# Ewald split of the Yukawa potential

## Problem

Point charges on a three-dimensional periodic lattice interact through the Yukawa kernel

$$\phi(r)=\frac{e^{-\kappa r}}{r},\qquad \kappa>0. \tag{1}$$

1. Write $\phi$ as a superposition of Gaussians and split it into a short-range part and a part that is finite at the origin.
2. Find the Fourier transform of the second part.
3. Express the periodic sum of $\phi$ as a real-space sum plus a reciprocal-space sum.
4. Find the self value to be subtracted at a lattice site, and the energy per cell.
5. Verify that the result is independent of the splitting parameter, and choose that parameter.
6. Take the limit $\kappa\to0$.
7. Evaluate the pair energy per ion for a Thomas–Fermi model of bcc sodium.

## Premises and conventions

SI units are used. Two charges $q$ and $q'$ at distance $r$ have the energy $qq'\phi(r)/4\pi\varepsilon_0$, so $\phi$ and its lattice sums have the dimension of inverse length. The screening constant $\kappa$ is real and independent of position.

The vectors $\mathbf R$ form an infinite Bravais lattice with cell volume $V$. The reciprocal vectors $\mathbf k$ are defined by $e^{i\mathbf k\cdot\mathbf R}=1$ for all $\mathbf R$, and their lattice has cell volume $(2\pi)^3/V$. A sum over either lattice includes the zero vector unless its exclusion is shown. Lengths of vectors are written $r$, $R$ and $k$.

The Fourier transform is $\tilde f(\mathbf k)=\int f(\mathbf r)\,e^{-i\mathbf k\cdot\mathbf r}\,d^3r$. For a Gaussian with $t>0$, the product of three one-dimensional Gaussian integrals gives

$$\int e^{-t^2r^2}e^{-i\mathbf k\cdot\mathbf r}\,d^3r=\frac{\pi^{3/2}}{t^3}\,e^{-k^2/4t^2}. \tag{2}$$

The complementary error function is

$$\operatorname{erfc}u=\frac{2}{\sqrt\pi}\int_u^\infty e^{-v^2}\,dv .$$

Its derivative is $-(2/\sqrt\pi)e^{-u^2}$, and it tends to $0$ as $u\to+\infty$ and to $2$ as $u\to-\infty$. The splitting parameter $a>0$ is an inverse length.

## Solution

### 1. Gaussian representation and split

For $r>0$ and $t>0$ define

$$g(r,t)=\exp\left(-r^2t^2-\frac{\kappa^2}{4t^2}\right),\qquad u_\pm=rt\pm\frac{\kappa}{2t}.$$

Squaring gives $u_\pm^2=r^2t^2+\kappa^2/4t^2\pm\kappa r$. Hence, for either sign,

$$e^{\pm\kappa r}e^{-u_\pm^2}=g(r,t),\qquad \frac{\partial u_\pm}{\partial t}=r\mp\frac{\kappa}{2t^2}.$$

Consider the function

$$H(r,t)=\frac{1}{2r}\left[e^{\kappa r}\operatorname{erfc}u_++e^{-\kappa r}\operatorname{erfc}u_-\right].$$

When it is differentiated with respect to $t$, both terms acquire the common factor $g$, and the contributions proportional to $\kappa/2t^2$ cancel:

$$\frac{\partial H}{\partial t}=-\frac{2}{\sqrt\pi}\,\frac{g}{2r}\left[\left(r-\frac{\kappa}{2t^2}\right)+\left(r+\frac{\kappa}{2t^2}\right)\right]=-\frac{2}{\sqrt\pi}\,g(r,t). \tag{3}$$

As $t\to\infty$, both $u_+$ and $u_-$ tend to $+\infty$, so $H\to0$. As $t\to0^+$, $u_+\to+\infty$ and $u_-\to-\infty$. The first error function then vanishes and the second tends to $2$, so $H\to e^{-\kappa r}/r$. Integrating (3) over all positive $t$ therefore gives

$$\frac{e^{-\kappa r}}{r}=\frac{2}{\sqrt\pi}\int_0^\infty \exp\left(-r^2t^2-\frac{\kappa^2}{4t^2}\right)dt. \tag{4}$$

This is a superposition of Gaussians in $r$, of width $1/t$ and with positive weights. Cut the integral at $t=a$ and write $\phi=\phi_S+\phi_L$. The narrow Gaussians, with $t>a$, form the short-range part. By (3) their integral is $H(r,a)$:

$$\boxed{\phi_S(r)=\frac{1}{2r}\left[e^{\kappa r}\operatorname{erfc}\left(ar+\frac{\kappa}{2a}\right)+e^{-\kappa r}\operatorname{erfc}\left(ar-\frac{\kappa}{2a}\right)\right]} \tag{5}$$

The wide Gaussians, with $t<a$, form the long-range part:

$$\phi_L(r)=\frac{2}{\sqrt\pi}\int_0^a g(r,t)\,dt. \tag{6}$$

Two bounds are needed for the lattice sums. In the integral for $\phi_S$ we have $e^{-\kappa^2/4t^2}<1$ and $t/a\ge1$, so

$$0<\phi_S(r)<\frac{2}{\sqrt\pi}\int_a^\infty\frac ta\,e^{-r^2t^2}\,dt=\frac{e^{-a^2r^2}}{\sqrt\pi\,a\,r^2}. \tag{7}$$

Thus $\phi_S$ falls at least as fast as a Gaussian, in spite of the factor $e^{\kappa r}$ in (5), and the bound does not contain $\kappa$.

In (6) the integrand is continuous in $r$ and lies between $0$ and $1$ on an interval of finite length. By dominated convergence $\phi_L$ is continuous for all $r\ge0$. Since $g$ decreases with $r$, and since $\phi_S$ is positive,

$$0<\phi_L(r)\le\phi_L(0)<\frac{2a}{\sqrt\pi},\qquad \phi_L(r)<\frac{e^{-\kappa r}}{r}. \tag{8}$$

The whole $1/r$ singularity of $\phi$ therefore lies in $\phi_S$.

### 2. Fourier transform of the long-range part

By (8), $\phi_L$ is integrable over all space. Because $g$ is positive, Fubini's theorem allows the integrals over $\mathbf r$ and $t$ to be exchanged. Inserting (2) into the transform of (6) gives

$$\tilde\phi_L(k)=\frac{2}{\sqrt\pi}\int_0^a e^{-\kappa^2/4t^2}\,\frac{\pi^{3/2}}{t^3}\,e^{-k^2/4t^2}\,dt=2\pi\int_0^a e^{-(k^2+\kappa^2)/4t^2}\,\frac{dt}{t^3}.$$

Substitute $w=1/4t^2$, for which $dt/t^3=-2\,dw$. The limits $t=0$ and $t=a$ become $w=\infty$ and $w=1/4a^2$, so

$$\tilde\phi_L(k)=4\pi\int_{1/4a^2}^\infty e^{-(k^2+\kappa^2)w}\,dw=\frac{4\pi\,e^{-(k^2+\kappa^2)/4a^2}}{k^2+\kappa^2}. \tag{9}$$

For $a\to\infty$ the integral (6) becomes (4), and the same calculation gives the transform of the full kernel:

$$\tilde\phi(k)=\frac{4\pi}{k^2+\kappa^2},\qquad\text{that is,}\qquad(-\nabla^2+\kappa^2)\,\phi=4\pi\,\delta(\mathbf r). \tag{10}$$

The second form follows because $-\nabla^2$ acts on a Fourier transform as multiplication by $k^2$.

### 3. The periodic sum

For $\mathbf r$ not on the lattice, define

$$\Phi(\mathbf r)=\sum_{\mathbf R}\phi(|\mathbf r+\mathbf R|).$$

The number of lattice points within a distance $\rho$ grows as $\rho^3$, while the terms fall exponentially. The series thus converges absolutely, its value is independent of the order of summation, and it may be separated into a sum of $\phi_S$ and a sum of $\phi_L$. The first is kept in real space.

Call the second $\Phi_L(\mathbf r)=\sum_{\mathbf R}\phi_L(|\mathbf r+\mathbf R|)$. Its terms are continuous, and by (8) and the Weierstrass test it converges uniformly on a cell. Hence $\Phi_L$ is continuous and periodic, and its Fourier coefficients can be found by integrating term by term:

$$c_{\mathbf k}=\frac1V\sum_{\mathbf R}\int_{\text{cell}}\phi_L(|\mathbf r+\mathbf R|)\,e^{-i\mathbf k\cdot\mathbf r}\,d^3r .$$

In each term put $\mathbf r'=\mathbf r+\mathbf R$. The phase factor keeps its form because $e^{i\mathbf k\cdot\mathbf R}=1$, and the translated cells fill space without overlap. Therefore

$$c_{\mathbf k}=\frac1V\int\phi_L(r')\,e^{-i\mathbf k\cdot\mathbf r'}\,d^3r'=\frac{\tilde\phi_L(k)}{V}.$$

By (9) these coefficients are absolutely summable, so the Fourier series converges uniformly to a continuous function. Two continuous periodic functions with the same coefficients are equal. At every point, lattice sites included, we then have

$$\sum_{\mathbf R}\phi_L(|\mathbf r+\mathbf R|)=\frac1V\sum_{\mathbf k}\tilde\phi_L(k)\,e^{i\mathbf k\cdot\mathbf r}. \tag{11}$$

Adding the short-range sum gives the Ewald form of the periodic Yukawa potential:

$$\boxed{\Phi(\mathbf r)=\sum_{\mathbf R}\phi_S(|\mathbf r+\mathbf R|)+\frac{4\pi}{V}\sum_{\mathbf k}\frac{e^{-(k^2+\kappa^2)/4a^2}}{k^2+\kappa^2}\,e^{i\mathbf k\cdot\mathbf r}} \tag{12}$$

The term $\mathbf k=0$ is finite for $\kappa>0$ and belongs to the sum. Its role is seen in the cell average of (12). The real-space sum averages to $[\tilde\phi(0)-\tilde\phi_L(0)]/V$, and every wave with $\mathbf k\ne0$ averages to zero, so

$$\langle\Phi\rangle=\frac{4\pi}{V\kappa^2}\left(1-e^{-\kappa^2/4a^2}\right)+\frac{4\pi}{V\kappa^2}\,e^{-\kappa^2/4a^2}=\frac{4\pi}{V\kappa^2}. \tag{13}$$

The zero-wave-vector term supplies the part that makes this average independent of $a$.

### 4. Self value and energy

A charge at a lattice site interacts with all the other sites, but not with itself. The required site sum is

$$M=\sum_{\mathbf R\ne0}\phi(R)=\sum_{\mathbf R\ne0}\phi_S(R)+\sum_{\mathbf R\ne0}\phi_L(R).$$

Equation (11) at $\mathbf r=0$ gives the sum of $\phi_L$ over all sites, including $\mathbf R=0$. The value $\phi_L(0)$ must therefore be subtracted from it. Set $r=0$ in (6) and integrate by parts:

$$\int_0^a e^{-\kappa^2/4t^2}\,dt=\Big[t\,e^{-\kappa^2/4t^2}\Big]_0^a-\int_0^a\frac{\kappa^2}{2t^2}\,e^{-\kappa^2/4t^2}\,dt .$$

The boundary term is $a\,e^{-\kappa^2/4a^2}$. In the remaining integral put $v=\kappa/2t$, so that $dv=-\kappa\,dt/2t^2$:

$$\int_0^a\frac{\kappa^2}{2t^2}\,e^{-\kappa^2/4t^2}\,dt=\kappa\int_{\kappa/2a}^\infty e^{-v^2}\,dv=\frac{\sqrt\pi}{2}\,\kappa\operatorname{erfc}\frac{\kappa}{2a}.$$

Multiplication by $2/\sqrt\pi$ gives the self value,

$$\boxed{\phi_L(0)=\frac{2a}{\sqrt\pi}\,e^{-\kappa^2/4a^2}-\kappa\operatorname{erfc}\frac{\kappa}{2a}} \tag{14}$$

and the site sum is

$$M=\sum_{\mathbf R\ne0}\phi_S(R)+\frac{4\pi}{V}\sum_{\mathbf k}\frac{e^{-(k^2+\kappa^2)/4a^2}}{k^2+\kappa^2}-\phi_L(0). \tag{15}$$

Now let each cell hold charges $q_j$ at positions $\boldsymbol\tau_j$, no two of which differ by a lattice vector. The pair energy per cell is

$$E=\frac{1}{8\pi\varepsilon_0}\sum_{j,l}{\sum_{\mathbf R}}'q_jq_l\,\phi(|\boldsymbol\tau_j-\boldsymbol\tau_l+\mathbf R|).$$

The prime omits $\mathbf R=0$ when $j=l$, and the prefactor contains a factor $1/2$ because each pair is shared between its two members. For $j\ne l$ the inner sum is given by (12) at $\boldsymbol\tau_j-\boldsymbol\tau_l$, and for $j=l$ by (15). With the structure factor $S(\mathbf k)=\sum_jq_je^{i\mathbf k\cdot\boldsymbol\tau_j}$, the double sum of the phase factors is

$$\sum_{j,l}q_jq_l\,e^{i\mathbf k\cdot(\boldsymbol\tau_j-\boldsymbol\tau_l)}=|S(\mathbf k)|^2 .$$

Collecting the three kinds of term gives

$$\begin{aligned}4\pi\varepsilon_0E={}&\frac12\sum_{j,l}{\sum_{\mathbf R}}'q_jq_l\,\phi_S(|\boldsymbol\tau_j-\boldsymbol\tau_l+\mathbf R|)\\&+\frac{2\pi}{V}\sum_{\mathbf k}|S(\mathbf k)|^2\,\frac{e^{-(k^2+\kappa^2)/4a^2}}{k^2+\kappa^2}-\frac{\phi_L(0)}{2}\sum_jq_j^2 .\end{aligned} \tag{16}$$

Charge neutrality was not used. Equations (12), (15) and (16) hold for any three-dimensional Bravais lattice, any $\kappa>0$ and any $a>0$. With one charge $q$ per cell, (16) reduces to $E=q^2M/8\pi\varepsilon_0$.

### 5. Independence of the splitting parameter, and its choice

From (3), (9) and (6), the three kinds of term in (15) have the derivatives

$$\frac{\partial\phi_S}{\partial a}=-\frac{2}{\sqrt\pi}\,g(R,a),\qquad\frac{\partial\tilde\phi_L}{\partial a}=\frac{2\pi}{a^3}\,e^{-(k^2+\kappa^2)/4a^2},\qquad\frac{\partial\phi_L(0)}{\partial a}=\frac{2}{\sqrt\pi}\,e^{-\kappa^2/4a^2}.$$

The differentiated series have Gaussian terms and converge uniformly on every closed bounded interval of positive $a$, so (15) may be differentiated term by term:

$$\frac{\partial M}{\partial a}=\frac{2}{\sqrt\pi}\,e^{-\kappa^2/4a^2}\left[-\sum_{\mathbf R\ne0}e^{-a^2R^2}+\frac{\pi^{3/2}}{Va^3}\sum_{\mathbf k}e^{-k^2/4a^2}-1\right].$$

The argument that led to (11) applies equally to the function $e^{-a^2r^2}$, whose transform is (2). At $\mathbf r=0$ it gives

$$\sum_{\mathbf R}e^{-a^2R^2}=\frac{\pi^{3/2}}{Va^3}\sum_{\mathbf k}e^{-k^2/4a^2}.$$

The $-1$ in the bracket, which comes from the self value, is the missing $\mathbf R=0$ term of the first sum. The bracket therefore vanishes, and $\partial M/\partial a=0$.

The parameter $a$ can thus be chosen to shorten the calculation. Take a number $p>0$ and cut the sums at $R_c=p/a$ and $k_c=2ap$. By (7) and (9), every omitted term is then bounded by an expression with a Gaussian factor below $e^{-p^2}$. Estimate the number of retained terms as the volume of the cutoff sphere divided by the cell volume:

$$N_R=\frac{4\pi p^3}{3a^3V},\qquad N_k=\frac{4\pi}{3}(2ap)^3\frac{V}{(2\pi)^3}=\frac{4p^3a^3V}{3\pi^2}.$$

Assign the same cost to each term. The product $N_RN_k$ does not depend on $a$, so the sum $N_R+N_k$ is least when the two counts are equal. This requires $a^6=\pi^3/V^2$, or

$$a_*=\frac{\sqrt\pi}{V^{1/3}},\qquad N_R=N_k=\frac{4p^3}{3\sqrt\pi}. \tag{17}$$

These counts are independent of $\kappa$. In the unsplit sum, the factor $e^{-\kappa R}$ falls to $e^{-p^2}$ at $R=p^2/\kappa$. The corresponding count is $4\pi p^6/3\kappa^3V$, which grows without bound as the screening weakens.

### 6. The Coulomb limit

As $\kappa\to0$, the $\mathbf k=0$ term of (15) diverges:

$$\frac{4\pi}{V\kappa^2}\,e^{-\kappa^2/4a^2}=\frac{4\pi}{V\kappa^2}-\frac{\pi}{Va^2}+O(\kappa^2).$$

The divergent part is the cell average (13). By (10) it is also the potential of a uniform source of density $1/V$, so subtracting it amounts to adding a uniform compensating background.

In the other terms, (5) tends to $\operatorname{erfc}(ar)/r$ and (14) tends to $2a/\sqrt\pi$. The real-space terms are bounded by (7), and the terms with $\mathbf k\ne0$ by their values at $\kappa=0$. Both bounds are summable and independent of $\kappa$, so the limit may be taken under the sums:

$$\lim_{\kappa\to0}\left(M-\frac{4\pi}{V\kappa^2}\right)=\sum_{\mathbf R\ne0}\frac{\operatorname{erfc}(aR)}{R}+\frac{4\pi}{V}\sum_{\mathbf k\ne0}\frac{e^{-k^2/4a^2}}{k^2}-\frac{2a}{\sqrt\pi}-\frac{\pi}{Va^2}. \tag{18}$$

This is the Coulomb Ewald sum for a lattice of point charges in a neutralising background.

### 7. Screened ions in a model of bcc sodium

**Model.** Point ions of charge $+e$ occupy a bcc lattice with an assumed cube edge $L$ of 0.42 nm. Each ion contributes one electron to a free-electron gas at zero temperature, whose response is taken in the linearised Thomas–Fermi form. All numbers below belong to this model.

The primitive cell has volume $V=L^3/2$. The mean electron density is $n=1/V$, the Fermi wave number is $k_F=(3\pi^2n)^{1/3}$, and the Fermi energy is $E_F=\hbar^2k_F^2/2m_e$.

**Screening constant.** In an electrostatic potential $U(\mathbf r)$ the Thomas–Fermi density is $[2m_e(E_F+eU)]^{3/2}/3\pi^2\hbar^3$. To first order in $U$ it differs from $n$ by $\delta n=3neU/2E_F$. Poisson's equation for the ions and the electrons then becomes

$$(-\nabla^2+\kappa^2)\,U=\frac{e}{\varepsilon_0}\left[\sum_{\mathbf R}\delta(\mathbf r-\mathbf R)-\frac1V\right],\qquad\kappa^2=\frac{3ne^2}{2\varepsilon_0E_F}=\frac{4k_F}{\pi a_B},$$

where $a_B=4\pi\varepsilon_0\hbar^2/m_ee^2$ is the Bohr radius. By (10) its periodic solution is

$$U(\mathbf r)=\frac{e}{4\pi\varepsilon_0}\left[\Phi(\mathbf r)-\frac{4\pi}{V\kappa^2}\right].$$

By (13) the mean of $U$ vanishes, so the number of electrons per cell is conserved. Each ion is the source of one Yukawa potential, and the pair energy per ion is $E=e^2M/8\pi\varepsilon_0$.

The model has $k_F$ = 9.28 nm⁻¹, $E_F$ = 3.28 eV and $\kappa$ = 14.94 nm⁻¹. Equation (17) gives $a_*$ = 5.317 nm⁻¹, so that $\kappa/2a_*$ = 1.405.

**Shells.** The bcc sites are $\mathbf R=(L/2)(n_1,n_2,n_3)$, with three integers that are all even or all odd. The condition $e^{i\mathbf k\cdot\mathbf R}=1$ gives $\mathbf k=(2\pi/L)(h_1,h_2,h_3)$, with integers whose sum is even. A shell consists of all vectors of one length; those listed below are generated by permuting the indices and changing their signs. Each contribution is the number of vectors times the corresponding term of (15), at $a=a_*$.

| $(n_1,n_2,n_3)$ | Vectors | Real-space contribution (nm⁻¹) | $(h_1,h_2,h_3)$ | Vectors | Reciprocal contribution (nm⁻¹) |
|---|---|---|---|---|---|
| (1,1,1) | 8 | 0.027679090 | (1,1,0) | 12 | 0.016086261 |
| (2,0,0) | 6 | 0.004260006 | (2,0,0) | 6 | 0.000092138 |
| (2,2,0) | 12 | 0.000026493 | (2,1,1) | 24 | 0.000005027 |
| (3,1,1) | 24 | 0.000000888 | (2,2,0) | 12 | 0.000000037 |
| (2,2,2) | 8 | 0.000000077 | (3,1,0) | 24 | 0.000000001 |
| Sum | | 0.031966554 | Sum | | 0.016183465 |

The $\mathbf k=0$ term is 0.210891061 nm⁻¹ and the self value (14) is 0.132115986 nm⁻¹. Adding the first to the two sums and subtracting the second gives $M$ = 0.1269251 nm⁻¹.

**Check against the unsplit sum.** Direct summation of (1) over the 2330 sites with $\mathbf R\ne0$ and all $|n_i|\le10$ gives 0.1269251 nm⁻¹. The Ewald value with five shells in each space falls short of this by a fraction 2.6 × 10⁻⁹. The unsplit sum over the same five real-space shells falls short by a fraction 6.6 × 10⁻⁴.

**Check of the independence of $a$.** With ten shells in each space, the parts of (15) take the following values, in nm⁻¹.

| $a/a_*$ | Real-space sum | $\mathbf k=0$ term | Sum over $\mathbf k\ne0$ | Self value | $M$ |
|---|---|---|---|---|---|
| 4/5 | 0.0822304 | 0.0694516 | 0.0005720 | 0.0253289 | 0.1269251 |
| 1 | 0.0319666 | 0.2108911 | 0.0161835 | 0.1321160 | 0.1269251 |
| 5/4 | 0.0049782 | 0.4293176 | 0.1401536 | 0.4475243 | 0.1269251 |

As $a$ increases, the real-space sum decreases while the reciprocal terms and the self value increase, in accordance with the signs of the derivatives in part 5. All three totals agree with the direct sum to better than one part in $10^8$.

The splitting parameter $a$ is varied continuously in the figure, which shows the four parts of (15), the self value with its minus sign, and their total for $L$ = 0.42 nm and $\kappa$ = 14.94 nm⁻¹, with ten shells in each space. At small $a$ the real-space sum carries almost all of $M$, while at large $a$ it dies away and the growing reciprocal terms are largely cancelled by the self value. The total stays at $M$ = 0.1269 nm⁻¹ throughout.

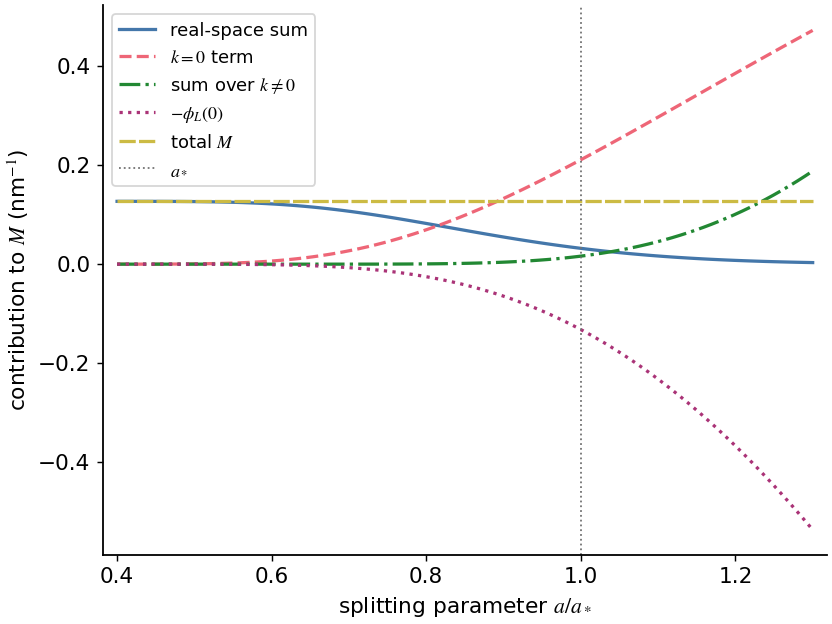

**Result.** The screened pair energy of the model is $E=e^2M/8\pi\varepsilon_0$ = **91.4 meV per ion**.